\section*{Germanium pile-up during oxidation of a silicon--germanium alloy at constant rate}

\subsection*{Statement}

When an oxide that takes up silicon and no germanium grows on a Si$_{1-x}$Ge$_x$ alloy, the germanium of the consumed layer collects ahead of the moving interface and diffuses into the remaining alloy. The germanium fraction at the interface follows in closed form from four premises.

\begin{enumerate}
\item The alloy is a planar, semi-infinite continuum whose density $n$ of atomic sites does not depend on composition. At time $t=0$ its germanium fraction has the uniform value $x_0$.
\item From $t=0$ the oxide--alloy interface recedes into the alloy at a constant speed $v$. This speed is measured relative to the undisturbed alloy: it is the thickness of alloy consumed per unit time, as distinct from the thickness of oxide grown.
\item Rejection is total: no germanium crosses the interface.
\item Silicon and germanium interdiffuse by Fick's law with a constant coefficient $D$.
\end{enumerate}

Let $z\ge0$ be the distance from the interface into the alloy, $x(z,t)$ the germanium fraction, $x_s(t)=x(0,t)$ its interface value and $L=vt$ the consumed thickness. The parameters $v$ and $D$ define a length, a time and a dimensionless variable,
\begin{equation}
\ell=\frac{D}{v},\qquad t_0=\frac{D}{v^2},\qquad u=v\sqrt{\frac{t}{D}},
\label{eq:scales}
\end{equation}
so that $u^2=t/t_0=L/\ell$. The error function is $\operatorname{erf}\xi=(2/\sqrt{\pi})\int_0^\xi e^{-r^2}\,dr$, and $\operatorname{erfc}\xi=1-\operatorname{erf}\xi$.

\paragraph{Transient.} The interface fraction is
\begin{equation}
\frac{x_s}{x_0}=\left(1+\frac{u^2}{2}\right)\left[1+\operatorname{erf}\frac{u}{2}\right]+\frac{u}{\sqrt{\pi}}\,e^{-u^2/4}.
\label{eq:main}
\end{equation}
It rises monotonically with time and is the largest germanium fraction in the alloy. Since a fraction cannot exceed one, the premises can hold up to the time at which $x_s=1$, and \eqref{eq:main} is asserted for that interval.

\paragraph{Late times.} Equation \eqref{eq:main} can be written as
\begin{equation}
\frac{x_s}{x_0}=2+\frac{v^2t}{D}-R(u),\qquad 0<R(u)<\frac{8\,e^{-u^2/4}}{\sqrt{\pi}\,u^3},
\label{eq:late}
\end{equation}
where the remainder $R$ decreases monotonically from $R(0)=1$. The ratio $x_s/x_0$ therefore approaches the straight line $2+v^2t/D$ from below.

The reduced time $t/t_0=u^2$ alone fixes $x_s/x_0$, so the plot of \eqref{eq:main} and its late-time line holds for any $v$, $D$ and $x_0$ as long as $x_s\le1$. The ratio rises steeply from $1$ and then bends towards the line. The gap between the two is the remainder $R$, which has fallen to 0.28 at $t=t_0$ and to 0.057 at $t=4t_0$.

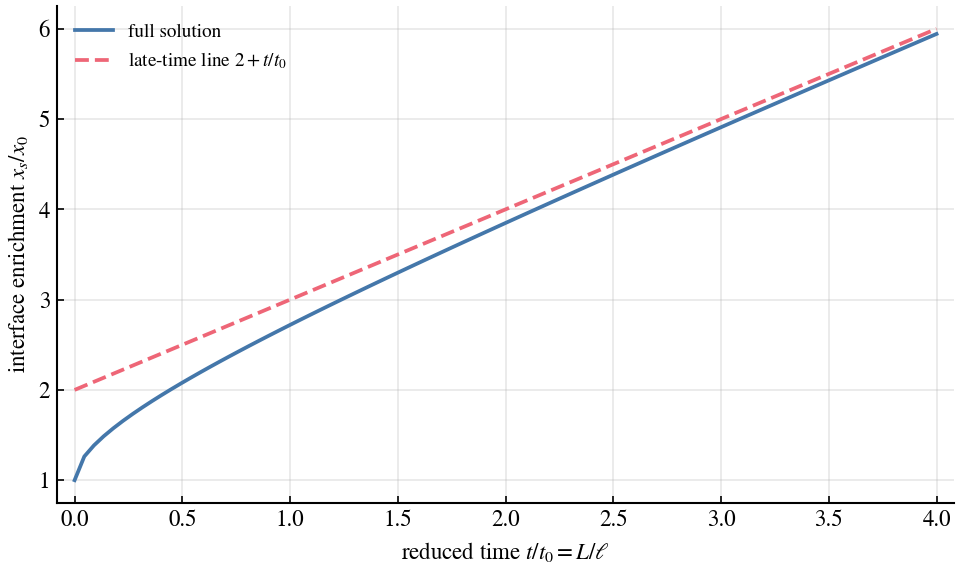

\paragraph{Threshold.} Let $x_c\le1$ be a chosen fraction with $m=x_c/x_0>2$. The interface reaches it after a consumed thickness $L_c$ that obeys
\begin{equation}
0<L_c-\frac{D}{v}\left(\frac{x_c}{x_0}-2\right)<\frac{D}{v}\,R\!\left(\sqrt{m-2}\right).
\label{eq:threshold}
\end{equation}
Thus $L_c\simeq(D/v)(x_c/x_0-2)$, with an error bounded by the right-hand side, and the time required is $t_c=L_c/v$.

\subsection*{A model of oxidation in high-pressure steam}

Take Si$_{0.95}$Ge$_{0.05}$ in high-pressure steam at 750~$^\circ$C, with total rejection as a premise. Temperature and pressure enter the model through $v$ and $D$. Assume a recession speed $v=0.005$~nm/s and an effective interdiffusion coefficient $D=0.01$~nm$^2$/s. Both are parameters of the model, and the numbers that follow are the model's, not measured properties of the alloy.

The scales \eqref{eq:scales} are $\ell=2.0$~nm and $t_0=400$~s. The continuum premise requires $\ell$ to be large compared with the spacing $d$ of atomic layers, that is, $D\gg vd$. For an assumed $d=0.15$~nm the ratio $\ell/d$ is 13. The table compares \eqref{eq:main} with its late-time line.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$t$ (s) & $L$ (nm) & $u$ & $x_s$ & $x_0(2+u^2)$\\
\hline
100 & 0.5 & 0.50 & 0.0850 & 0.1125\\
400 & 2.0 & 1.00 & 0.1360 & 0.1500\\
1600 & 8.0 & 2.00 & 0.2972 & 0.3000\\
4800 & 24.0 & 3.46 & 0.6999 & 0.7000\\
\hline
\end{tabular}
\end{center}

For a threshold $x_c=0.5$ the late-time formula gives a consumed thickness of 16.00~nm, and \eqref{eq:threshold} bounds its error by 0.023~nm. Solving \eqref{eq:main} numerically gives $L_c=16.02$~nm and $t_c=3205$~s. The interval of validity ends, with $x_s=1$, at $L=36.0$~nm. Because \eqref{eq:main} fixes $u$ once $x_c/x_0$ is given, a change of steam pressure that doubles $v$ at fixed $D$ halves $L_c$ and divides $t_c$ by four.

\subsection*{The boundary-value problem}

Let $y$ be the depth below the initial surface. With a constant site density the alloy is at rest in this coordinate, the germanium flux is $-nD\,\partial x/\partial y$, and conservation of germanium gives $\partial x/\partial t=D\,\partial^2x/\partial y^2$ for $y>vt$. In the moving coordinate $z=y-vt$ this becomes
\begin{equation}
\frac{\partial x}{\partial t}=D\frac{\partial^2x}{\partial z^2}+v\frac{\partial x}{\partial z},\qquad z>0.
\end{equation}
Seen from the interface, the alloy approaches at speed $v$. The germanium flux in this frame, counted positive towards the oxide, is $n(vx+D\,\partial x/\partial z)$, and total rejection makes it vanish at $z=0$. The total flux of atoms towards the oxide is $nv$, so at the interface silicon carries all of it. A constant recession speed is therefore the same as a constant rate of silicon oxidation per unit area.

Introduce
\begin{equation}
\zeta=\frac{z}{\ell},\qquad \tau=\frac{t}{t_0}=u^2,\qquad c=\frac{x}{x_0},
\end{equation}
and let the subscripts $\zeta$ and $\tau$ denote partial derivatives. The problem then contains no parameter:
\begin{align}
c_\tau&=c_{\zeta\zeta}+c_\zeta &&(\zeta>0,\ \tau>0),\label{eq:pde}\\
c_\zeta+c&=0 &&(\zeta=0,\ \tau>0),\label{eq:bc}\\
c&=1 &&(\zeta>0,\ \tau=0),\label{eq:ic}
\end{align}
with $c\to1$ and $c_\zeta\to0$ as $\zeta\to\infty$. The quantity sought is $c_s(\tau)=c(0,\tau)=x_s/x_0$. Both derivations start from these equations, and neither uses a result of the other.

\subsection*{First derivation: Laplace transform in time}

\paragraph{Transformed problem.} The excess $w=c-1$ obeys \eqref{eq:pde}, vanishes at $\tau=0$, and satisfies $w_\zeta+w=-1$ at $\zeta=0$. Suppose that $|w|$ grows at most exponentially in $\tau$, uniformly in $\zeta$. For sufficiently large real $s>0$ the transform
\begin{equation}
W(\zeta,s)=\int_0^\infty e^{-s\tau}\,w(\zeta,\tau)\,d\tau
\end{equation}
then exists and is bounded in $\zeta$. Since $w$ starts from zero, the transform of $w_\tau$ is $sW$. Taking the $\zeta$ derivatives outside the integral gives
\begin{equation}
W_{\zeta\zeta}+W_\zeta-sW=0,\qquad (W_\zeta+W)\big|_{\zeta=0}=-\frac1s .
\label{eq:ode}
\end{equation}

\paragraph{Solution.} The function $e^{\lambda\zeta}$ solves the differential equation when $\lambda^2+\lambda-s=0$, that is, for
\begin{equation}
\lambda=-\tfrac12\pm q,\qquad q=\sqrt{s+\tfrac14}.
\end{equation}
For $s>0$ we have $q>\frac12$, so the upper sign gives a growing exponential, which boundedness excludes. Hence
\begin{equation}
W=A(s)\,e^{-(q+1/2)\zeta},
\end{equation}
where $A$ is the transform of the interface excess $c_s-1$. The boundary condition in \eqref{eq:ode} reads $(\frac12-q)A=-1/s$. Because $(q-\frac12)(q+\frac12)=s$,
\begin{equation}
A(s)=\frac{1}{s\,(q-\frac12)}=\frac{q+\frac12}{s^2}.
\label{eq:A}
\end{equation}
Writing $q=(s+\frac14)/q$ in the numerator splits this into three terms,
\begin{equation}
A(s)=\frac{1}{2s^2}+\frac{1}{sq}+\frac{1}{4s^2q}.
\label{eq:split}
\end{equation}

\paragraph{Inversion.} The first term is the transform of $\tau/2$. The other two follow from Euler's integral for $\Gamma(\frac12)=\sqrt{\pi}$, in the form
\begin{equation}
\int_0^\infty e^{-s\tau}\,\frac{e^{-\tau/4}}{\sqrt{\pi\tau}}\,d\tau=\frac1q ,
\end{equation}
and from the rule that dividing a transform by $s$ integrates the original from $0$ to $\tau$. With the substitution $\tau'=r^2$, the original of $1/(sq)$ is
\begin{equation}
\int_0^\tau\frac{e^{-\tau'/4}}{\sqrt{\pi\tau'}}\,d\tau'
=\frac{2}{\sqrt{\pi}}\int_0^u e^{-r^2/4}\,dr=2\operatorname{erf}\frac u2 .
\label{eq:inv1}
\end{equation}
A second integration gives the original of $1/(s^2q)$. Integrate by parts, taking $2(r^2-2)$ as the antiderivative of $4r$:
\begin{align}
\int_0^u 4r\operatorname{erf}\frac r2\,dr
&=2(u^2-2)\operatorname{erf}\frac u2-\frac{2}{\sqrt{\pi}}\int_0^u(r^2-2)\,e^{-r^2/4}\,dr\nonumber\\
&=2(u^2-2)\operatorname{erf}\frac u2+\frac{4u}{\sqrt{\pi}}\,e^{-u^2/4}.
\label{eq:inv2}
\end{align}
The last step uses the fact that $(r^2-2)e^{-r^2/4}$ is the derivative of $-2re^{-r^2/4}$.

By Lerch's theorem, two continuous functions with the same Laplace transform coincide. Adding the three originals with the weights in \eqref{eq:split} therefore gives
\begin{equation}
c_s-1=\frac{u^2}{2}+2\operatorname{erf}\frac u2+\left(\frac{u^2}{2}-1\right)\operatorname{erf}\frac u2+\frac{u}{\sqrt{\pi}}\,e^{-u^2/4}.
\end{equation}
The error functions combine to $(1+u^2/2)\operatorname{erf}(u/2)$. Moving the $1$ to the right-hand side yields \eqref{eq:main}.

\subsection*{Second derivation: images for the flux and a germanium balance}

\paragraph{The flux as unknown.} Define
\begin{equation}
j=c+c_\zeta ,
\label{eq:jdef}
\end{equation}
the germanium flux towards the oxide in units of $nvx_0$. Equation \eqref{eq:pde} is the continuity equation $c_\tau=j_\zeta$. Its coefficients are constant, so $c_\zeta$ solves it whenever $c$ does, and so does the sum $j$. Conditions \eqref{eq:bc} and \eqref{eq:ic} become prescribed values of $j$:
\begin{equation}
j_\tau=j_{\zeta\zeta}+j_\zeta,\qquad j(0,\tau)=0,\qquad j(\zeta,0)=1 .
\label{eq:jproblem}
\end{equation}
We seek the bounded solution.

\paragraph{Removal of the drift.} Put $j=e^{-\zeta/2-\tau/4}\phi$. Apart from the common exponential factor, $j_\tau$ becomes $\phi_\tau-\phi/4$ and $j_{\zeta\zeta}+j_\zeta$ becomes $\phi_{\zeta\zeta}-\phi/4$. Hence
\begin{equation}
\phi_\tau=\phi_{\zeta\zeta},\qquad \phi(0,\tau)=0,\qquad \phi(\zeta,0)=e^{\zeta/2}.
\end{equation}
This is the heat equation on a half-line with zero boundary value. Continue the initial data to negative $\zeta$ as an odd function, so that each source at $\eta>0$ has an image of opposite sign at $-\eta$. The solution on the whole line then stays odd and vanishes at the origin. In terms of the heat kernel $G(\xi,\tau)=e^{-\xi^2/4\tau}/\sqrt{4\pi\tau}$ it is
\begin{equation}
\phi=\int_0^\infty\bigl[G(\eta-\zeta,\tau)-G(\eta+\zeta,\tau)\bigr]\,e^{\eta/2}\,d\eta .
\label{eq:image}
\end{equation}
By the uniqueness theorem for the heat equation, no other solution with these data is bounded by a constant times $e^{\zeta/2}$ on each finite time interval.

Complete the square in each exponent:
\begin{equation}
-\frac{(\eta\mp\zeta)^2}{4\tau}+\frac{\eta}{2}=-\frac{(\eta\mp\zeta-\tau)^2}{4\tau}\pm\frac{\zeta}{2}+\frac{\tau}{4}.
\end{equation}
With the abbreviations
\begin{equation}
a=\frac{\zeta+\tau}{2\sqrt{\tau}},\qquad b=\frac{\zeta-\tau}{2\sqrt{\tau}},\qquad a^2-b^2=\zeta ,
\label{eq:ab}
\end{equation}
the source integral in \eqref{eq:image} is $\frac12e^{\zeta/2+\tau/4}\operatorname{erfc}(-a)$ and the image integral is $\frac12e^{-\zeta/2+\tau/4}\operatorname{erfc}b$. Since $\operatorname{erfc}(-a)=2-\operatorname{erfc}a$, the flux is
\begin{equation}
j=1-\tfrac12\operatorname{erfc}a-\tfrac12e^{-\zeta}\operatorname{erfc}b .
\label{eq:j}
\end{equation}

\paragraph{Germanium balance.} Integrate the continuity equation over the alloy. The flux is $1$ at infinity and $0$ at the interface, so the integrated excess grows at unit rate from zero:
\begin{equation}
\int_0^\infty(c-1)\,d\zeta=\tau .
\label{eq:balance}
\end{equation}
In dimensional terms, the excess germanium per unit area equals the amount $nx_0L$ that the consumed layer contained. Next write \eqref{eq:jdef} as $1-j=-(c-1)-c_\zeta$ and integrate it over the same range. The integral of $c_\zeta$ is $1-c_s$, and with \eqref{eq:balance} we obtain
\begin{equation}
c_s=1+\tau+\int_0^\infty(1-j)\,d\zeta .
\label{eq:sumrule}
\end{equation}
The interface value is thereby reduced to an integral of the known flux at a single instant.

\paragraph{Evaluation.} By \eqref{eq:j} the integral has two parts. In the first, change the variable to $a$, which starts at $u/2$, with $d\zeta=2u\,da$. An antiderivative of $\operatorname{erfc}a$ is $a\operatorname{erfc}a-e^{-a^2}/\sqrt{\pi}$, so
\begin{equation}
\frac12\int_0^\infty\operatorname{erfc}a\,d\zeta=\frac{u}{\sqrt{\pi}}\,e^{-u^2/4}-\frac{u^2}{2}\operatorname{erfc}\frac u2 .
\label{eq:I1}
\end{equation}
In the second, integrate by parts and use $e^{-\zeta-b^2}=e^{-a^2}$, which follows from \eqref{eq:ab}:
\begin{align}
\frac12\int_0^\infty e^{-\zeta}\operatorname{erfc}b\,d\zeta
&=\frac12\operatorname{erfc}\left(-\frac u2\right)-\frac{1}{2u\sqrt{\pi}}\int_0^\infty e^{-a^2}\,d\zeta\nonumber\\
&=\frac12\operatorname{erfc}\left(-\frac u2\right)-\frac12\operatorname{erfc}\frac u2=\operatorname{erf}\frac u2 .
\label{eq:I2}
\end{align}
Inserting both parts in \eqref{eq:sumrule} gives
\begin{equation}
c_s=1+\operatorname{erf}\frac u2+u^2-\frac{u^2}{2}\operatorname{erfc}\frac u2+\frac{u}{\sqrt{\pi}}\,e^{-u^2/4}.
\end{equation}
The two terms with the factor $u^2$ add to $(u^2/2)[1+\operatorname{erf}(u/2)]$, and \eqref{eq:main} follows again.

\subsection*{Profile, late times and threshold}

\paragraph{Profile.} With $j$ and $c_s$ known, \eqref{eq:jdef} is a linear first-order equation in $\zeta$ with a given starting value. Its solution is
\begin{equation}
c=1-\tfrac12\operatorname{erfc}a+\sqrt{\frac{\tau}{\pi}}\,e^{-a^2}+\tfrac12(1+\tau-\zeta)\,e^{-\zeta}\operatorname{erfc}b .
\label{eq:profile}
\end{equation}
Indeed, this expression reduces to \eqref{eq:main} at $\zeta=0$, and in $c+c_\zeta$ the terms proportional to $e^{-a^2}$ cancel and leave \eqref{eq:j}. Differentiating it in time, with $a_\tau=-b/2\tau$ and $b_\tau=-a/2\tau$, gives
\begin{equation}
c_\tau=\frac{e^{-a^2}}{\sqrt{\pi\tau}}+\tfrac12e^{-\zeta}\operatorname{erfc}b=j_\zeta .
\label{eq:rate}
\end{equation}
So \eqref{eq:profile} satisfies \eqref{eq:pde}. It also satisfies \eqref{eq:ic}, because $a$ and $b$ tend to $+\infty$ as $\tau\to0$ at fixed $\zeta>0$.

Both terms in \eqref{eq:rate} are positive. The fraction therefore rises with time at every distance from the interface, and $c>1$ for $\tau>0$. Equation \eqref{eq:j} shows that $j<1$, whence $c_\zeta=j-c<0$: the maximum of the profile lies at the interface.

\paragraph{Remainder.} Replacing $1+\operatorname{erf}(u/2)$ by $2-\operatorname{erfc}(u/2)$ in \eqref{eq:main} gives $c_s=2+u^2-R$, with
\begin{align}
R(u)&=\left(1+\frac{u^2}{2}\right)\operatorname{erfc}\frac u2-\frac{u}{\sqrt{\pi}}\,e^{-u^2/4}\nonumber\\
&=\frac{4}{\sqrt{\pi}}\int_{u/2}^\infty\left(\xi-\frac u2\right)^2e^{-\xi^2}\,d\xi\nonumber\\
&=\frac{4}{\sqrt{\pi}}\,e^{-u^2/4}\int_0^\infty r^2e^{-r^2-ur}\,dr .
\label{eq:R}
\end{align}
The second line returns to the first when the square is expanded and the term in $\xi^2$ is integrated by parts. The third follows from $\xi=r+u/2$. The first line gives $R(0)=1$, and the third shows that $R$ is positive and decreasing. Replacing $e^{-r^2}$ by $1$ raises the last integral to $2/u^3$, which proves the bound in \eqref{eq:late}.

The constant $2$ can be read from the profile. As $\tau\to\infty$ at fixed $\zeta$, we have $a\to\infty$ and $b\to-\infty$, and \eqref{eq:profile} approaches
\begin{equation}
c\simeq1+\tau e^{-\zeta}+(1-\zeta)\,e^{-\zeta}.
\end{equation}
The first term is the original alloy. The second is a layer of decay length $\ell$ that holds the whole excess \eqref{eq:balance}. The third integrates to zero but contributes a further $1$ at the interface.

\paragraph{Threshold.} Since $c_s$ increases continuously from $1$ without bound, the equation $c_s(\tau_c)=m$ has a single root for each $m>1$. By \eqref{eq:late} it obeys
\begin{equation}
\tau_c=m-2+R\!\left(\sqrt{\tau_c}\right).
\end{equation}
Positivity of $R$ gives $\tau_c>m-2$. For $m>2$, the decrease of $R$ then gives $R(\sqrt{\tau_c})<R(\sqrt{m-2})$. Multiplying by $\ell$ and using $L_c=\ell\tau_c$ proves \eqref{eq:threshold}.

\subsection*{What each route assumes}

Both routes rest on the four physical premises, which are contained in \eqref{eq:pde}--\eqref{eq:ic}. Their agreement checks the solution of that problem and is no test of the premises. They differ in the steps at which the premises enter and in what they require of the unknown function.

\paragraph{The transform route.} Constant $v$ and $D$ make the coefficients independent of time, so that the transform turns the problem into an ordinary differential equation for each $s$. Uniform initial composition makes that equation homogeneous. The semi-infinite alloy allows the growing exponential to be discarded.

Total rejection enters through a single algebraic condition, the one that fixes $A$. If germanium passed into the oxide with flux $knvx_s$, where $0<k<1$, the boundary condition would be $c_\zeta+(1-k)c=0$, and the same steps would give
\begin{equation}
A(s)=\frac{1-k}{s\,(q-\frac12+k)} .
\end{equation}
This has a simple pole at $s=0$. In contrast, since $q=\frac12+s+O(s^2)$, expression \eqref{eq:A} has the pole part $1/s^2+1/s$, which is the transform of the late-time excess $\tau+1$. The double pole that corresponds to linear growth is thus a consequence of total rejection.

Mathematically, the route assumes at most exponential growth in time, the interchange of differentiation with the transform integral, and continuity of $c_s$ for Lerch's theorem. It does not assume the germanium balance but yields it: the integral of $W$ over $\zeta$ is $A/(q+\frac12)=1/s^2$, the transform of $\tau$.

\paragraph{The image route.} Here the constant coefficients let the flux obey the same equation as the composition and let the exponential substitution remove the drift. Total rejection is used twice: it supplies the zero boundary value that the odd continuation enforces, and it supplies the balance \eqref{eq:balance}. Uniform initial composition gives $j(\zeta,0)=1$ and so reduces \eqref{eq:image} to error functions. The semi-infinite alloy has a single boundary, so that one image per source suffices.

Mathematically, the route assumes that $c$ can be differentiated once more than \eqref{eq:pde} requires, that $c-1$ is integrable over the alloy, and that its integral can be differentiated in time under the integral sign. It also assumes that $j$ is bounded, including near $\zeta=\tau=0$, where the boundary and initial values in \eqref{eq:jproblem} disagree. Without this condition any multiple of $G_\zeta(\zeta,\tau)$ could be added to $\phi$, since that function solves the heat equation, vanishes at $\zeta=0$ for $\tau>0$, and tends to zero as $\tau\to0$ at each $\zeta>0$. No condition on growth as $\tau\to\infty$ is needed, because the argument works on any finite time interval.

\paragraph{The solution meets both sets of conditions.} The profile \eqref{eq:profile} is smooth for $\tau>0$, and $c-1$ decays like a Gaussian at large $\zeta$. The integrand of \eqref{eq:image} is non-negative, which together with \eqref{eq:j} gives $0\le j\le1$. The monotonic profile and \eqref{eq:late} give $0\le c-1\le1+\tau$, so the transform exists for every $s>0$. The interface value \eqref{eq:main} is continuous and starts from $1$. The two routes therefore determine the same function.